# Worst-case gas load from a trapped volume when the leak path is unknown

## Question

An etch chamber of mine has a blind O-ring groove: the groove is closed on the outside, and its free volume $V$ reaches the chamber only through some narrow gap past the O-ring. The groove fills with argon at pressure $P_0$ during a process step. I then shut off the argon and pump the chamber.

I know $V$ and $P_0$, but I have no idea of the conductance $C$ of the gap. A large $C$ gives a large initial gas load but empties the groove quickly. A small $C$ keeps the groove full but lets little gas through. Is there a limit on the gas load at a chosen time $t$ that holds whatever $C$ is? If so, which $C$ reaches it?

## Answer

Yes. At time $t$ after the start of pumping, the load obeys

$$Q(t)\le \frac{P_0V}{e\,t},$$

with equality when $C=V/t$. Here $e$ is the base of natural logarithms. The derivation follows.

### Premises and conventions

Gas load means throughput, pressure times volume per unit time, in Pa m³/s at the gas temperature $T$.

1. The argon is an ideal gas. Groove, gap and chamber share one constant temperature $T$.
2. The groove has a fixed volume $V$ and a uniform pressure $P(t)$, with $P(0)=P_0$.
3. Flow through the gap is molecular: atoms collide with the walls and not with each other. The gas held inside the gap itself is ignored.
4. From $t=0$ on, the chamber pressure is set to zero. A finite pumping speed is treated further below.
5. The groove has no other gas source or sink, so desorption, permeation and outside leaks are excluded.

### Step 1: the conductance is a constant

Let $n=P/(k_BT)$ be the number density in the groove, $A$ the entrance area of the gap and $\bar v$ the mean speed of the atoms. Kinetic theory gives $n\bar v/4$ for the number of atoms that strike unit area per unit time. If an entering atom reaches the chamber with probability $w$, the escape rate is

$$\dot N_{\text{out}}=\frac{wA\bar v}{4}\,n .$$

Multiplying by $k_BT$ turns this rate into a throughput:

$$Q=k_BT\,\dot N_{\text{out}}=CP,\qquad C=\frac{wA\bar v}{4}.$$

In molecular flow each atom crosses independently of the others, so $w$ depends on the shape of the gap and not on the pressure. At constant $T$ the speed $\bar v$ is constant too. Hence $C$ stays fixed while the groove empties.

### Step 2: the groove empties exponentially

The groove holds $N=PV/(k_BT)$ atoms. By premise 5, $N$ falls at the escape rate:

$$\frac{V}{k_BT}\frac{dP}{dt}=-\frac{CP}{k_BT}
\quad\Longrightarrow\quad
V\frac{dP}{dt}=-CP .$$

To solve this, differentiate the product $P\,e^{Ct/V}$:

$$\frac{d}{dt}\left(P\,e^{Ct/V}\right)=\left(\frac{dP}{dt}+\frac{C}{V}P\right)e^{Ct/V}=0 .$$

The product therefore keeps its initial value $P_0$, which gives

$$P(t)=P_0\,e^{-Ct/V},\qquad Q(t)=CP_0\,e^{-Ct/V}.$$

As a check on the balance, the total gas released is $\int_0^\infty Q\,dt=P_0V$, the amount trapped at the start.

### Step 3: maximise over the unknown conductance

Now hold $t>0$, $V$ and $P_0$ fixed and let $C$ vary. Define the dimensionless number $x=Ct/V$. Substituting $C=xV/t$ gives

$$Q=\frac{P_0V}{t}\,g(x),\qquad g(x)=x\,e^{-x}.$$

All dependence on $C$ now sits in $g$. Its derivative is

$$g'(x)=(1-x)\,e^{-x}.$$

This is positive for $0<x<1$ and negative for $x>1$. So $g$ rises up to $x=1$ and falls afterwards, and $x=1$ is its single global maximum, with $g(1)=1/e$. Therefore

$$\boxed{\,Q(t)\le\frac{P_0V}{e\,t},\quad\text{with equality exactly when } C=\frac{V}{t}\,}$$

At that worst conductance the groove pressure has fallen to $P_0/e$ at the chosen time.

The two sides of the maximum differ. Dividing $Q$ by its bound gives $x\,e^{1-x}$:

| Conductance | Load at time $t$ as a fraction of the bound |
|---|---|
| one tenth of $V/t$ | 0.246 |
| half of $V/t$ | 0.824 |
| $V/t$ | 1 |
| twice $V/t$ | 0.736 |
| ten times $V/t$ | 0.00123 |

A gap ten times too open has nearly emptied the groove by time $t$. A gap ten times too tight still delivers a sizeable part of the worst load.

### What the bound says, and what it does not

**It is an envelope, not a pumpdown curve.** The worst $C$ depends on the chosen $t$. A groove with one fixed $C$ touches the curve $P_0V/(et)$ at the single time $t=V/C$ and lies below it at all other times. Nor could one groove follow the envelope indefinitely, because between times $t_1$ and $t_2$ the envelope would deliver

$$\int_{t_1}^{t_2}\frac{P_0V}{e\,t}\,dt=\frac{P_0V}{e}\ln\frac{t_2}{t_1},$$

which exceeds the whole trapped amount $P_0V$ once $t_2/t_1>e^e$, about 15.2.

The gas load $Q(t)$ is plotted against time for three grooves of different fixed conductance, together with the bound, all for $V=$ 1 cm³ and $P_0=$ 20 Pa. Each groove's curve touches the bound once, at $t=V/C$, and lies below it before and after.

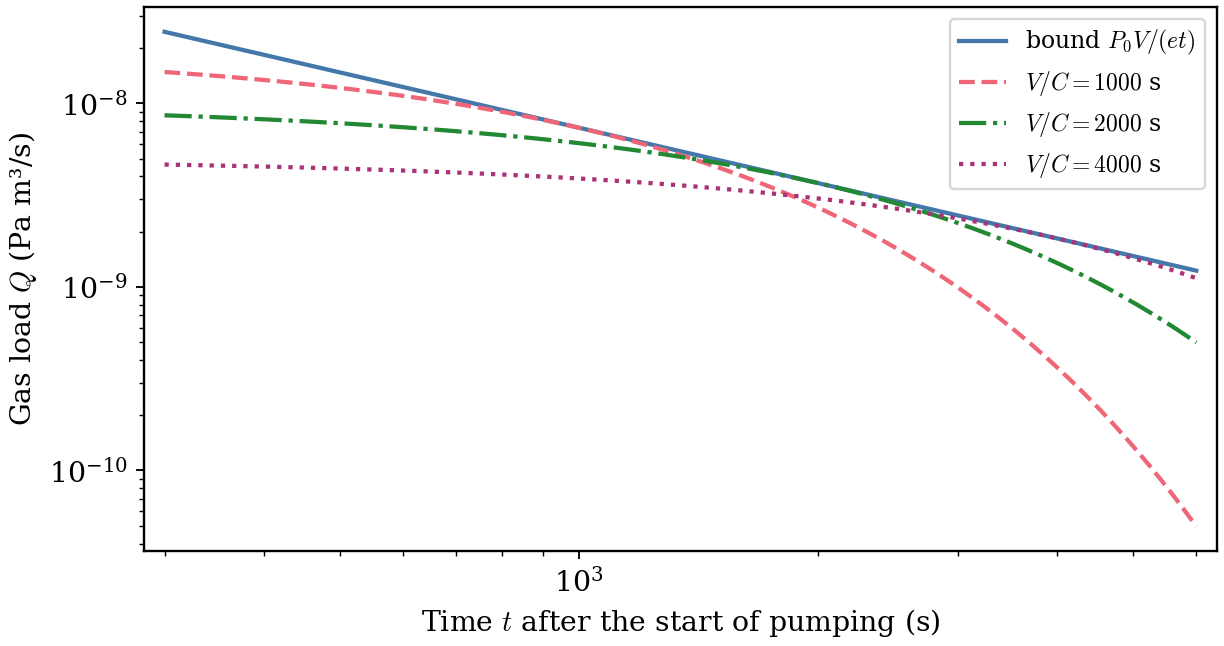

**It gives a waiting time.** Suppose the load must not exceed $Q_a$. The bound guarantees this for every $C$ once

$$t\ge t_a=\frac{P_0V}{e\,Q_a}.$$

At any earlier time $t$, the conductance $C=V/t$ would break the limit. So without knowledge of $C$, no shorter wait can be guaranteed.

### Finite pumping speed

Premise 4 can be relaxed. Let the chamber have a constant pumping speed $S$ for argon, and let $p$ be the chamber pressure due to the groove alone. Atoms now also return through the gap. At equal temperatures the net flow must vanish when $p=P$, so the same $C$ applies in both directions:

$$Q=C(P-p).$$

Assume further that gas storage in the chamber can be ignored, so that the pump removes what arrives: $Q=Sp$. Inserting $p=Q/S$ and solving for $Q$ gives

$$Q=C'P,\qquad C'=\frac{CS}{C+S}.$$

Steps 2 and 3 now apply with $C'$ in place of $C$, and the bound is unchanged. Since $C'<S$, equality requires $V/t<S$. Setting $C'=V/t$ then gives the worst gap conductance

$$C=\frac{VS}{St-V}.$$

### Numerical illustration: argon in the groove

Take a model groove with free volume $V=$ 1 cm³, filled with argon at $P_0=$ 20 Pa and $T=$ 300 K. The load is wanted 3600 s after pumping starts.

The worst conductance is

$$C=\frac{V}{t}$$

which equals 2.78 × 10⁻⁴ cm³/s. The largest possible load is

$$Q_{\max}=\frac{P_0V}{e\,t}$$

which equals 2.04 × 10⁻⁹ Pa m³/s.

**Is the flow molecular at this conductance?** Model the gap as one round capillary of assumed length $L=$ 3 mm and diameter $d$. For a long capillary with diffuse wall scattering, the molecular conductance is

$$C=\frac{\pi}{12}\,\frac{d^3\bar v}{L},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},
\qquad\text{so}\qquad d=\left(\frac{12}{\pi}\,\frac{LC}{\bar v}\right)^{1/3}.$$

With the argon mass $m=$ 39.95 amu, the worst conductance corresponds to $d=$ 20.0 µm. Treating the atoms as hard spheres of assumed diameter $\sigma=$ 0.36 nm, the mean free path at the initial pressure is

$$\lambda=\frac{k_BT}{\sqrt2\,\pi\sigma^2P_0}$$

which equals 360 µm. This is more than ten times $d$, and $\lambda$ grows as the pressure falls. With a mean free path above ten times $d$ as the criterion, the flow in this model gap is molecular throughout. The capillary is also more than a hundred times longer than it is wide, as the long-tube formula requires.

**Does the chamber pressure matter?** For a given pumping speed of 0.2 m³/s, the worst load adds $p=Q_{\max}/S=$ 1.02 × 10⁻⁸ Pa to the chamber. That is less than a millionth of the pressure left in the groove, $P_0/e=$ 7.36 Pa.

**How long is long enough?** If the chamber may receive at most 1 × 10⁻⁹ Pa m³/s from this groove, the wait that covers every molecular conductance is $t_a=$ 7360 s.